# Which gap for which pressure?

Three argon gaps, 3 cm, 1 cm and 0.3 cm wide, and one supply at 250 V. An electron leaves the cathode and sets off an avalanche. The ions drift back and may release new electrons, which start avalanches of their own. I've calculated the chance $P$ that this chain never dies out, from a simple ionization formula. The model has no sideways losses, and each returning ion frees an electron with probability $\gamma=0.01$, whatever the gap.

The lower panel is my selection chart: at each pressure, take the highest curve. Wide gap on the left, narrow gap on the right, 1 cm between them.

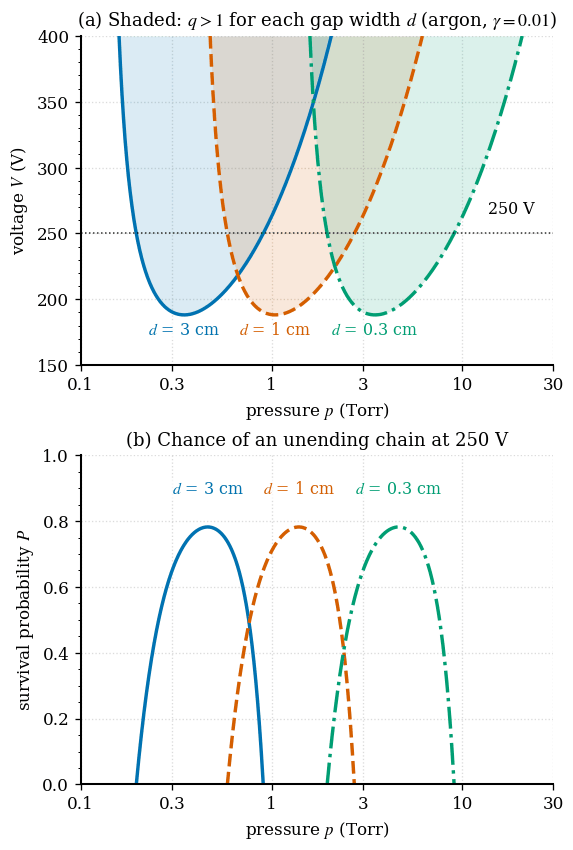

Now the odd thing. Follow the solid blue and dashed orange curves to where they cross. In (b) that is about three quarters of the way from the 0.3 tick to the 1 tick. In (a), where the curves mark the voltage at which an unending chain becomes possible, the same two gaps cross a little further left. Why should they trade places at two different pressures?

Idea: the crossing in (a) lies below the 250 V line, and the handover pressure depends on voltage. At a fixed voltage, the wider gap gives an electron more path on which to ionize, but a weaker field. The mean number of ionizing steps grows with

$$p\,d\,e^{-180\,pd/V}$$

($p$ in Torr, $d$ in cm, $V$ in volts). Setting this equal for 3 cm and 1 cm gives

$$\ln 3=\frac{180\,(3-1)\,p}{V}\quad\Rightarrow\quad p=\frac{V\ln 3}{360}.$$

At 250 V: $250\times1.099/360=0.76$ Torr. The crossing in (a) is at roughly 220 V: $220\times1.099/360=0.67$ Torr. Both land where the curves cross. So it is one handover, sliding to higher pressure in proportion to the voltage.

What I hadn't expected is what dropped out: $\gamma$ is gone. A cathode that emits more readily would raise the curves in (b) and widen them, but would leave the handover pressure alone, provided both gaps have the same $\gamma$.

The same sum for 1 cm against 0.3 cm gives $p=250\ln(1/0.3)/(180\times0.7)=2.4$ Torr. So at 250 V:

- **below 0.76 Torr:** 3 cm, until its curve reaches zero
- **0.76 to 2.4 Torr:** 1 cm
- **above 2.4 Torr:** 0.3 cm, until its curve reaches zero

Compare the heights of the two handovers in (b). The lower one is the weak spot of the set, and it belongs to the pair with the larger ratio of widths: 3.3 instead of 3. Equal ratios would level them, since $P$ at a given voltage depends only on $pd$. That needs a middle gap of $\sqrt{3\times0.3}=0.95$ cm. Half a millimetre off the spacer, then.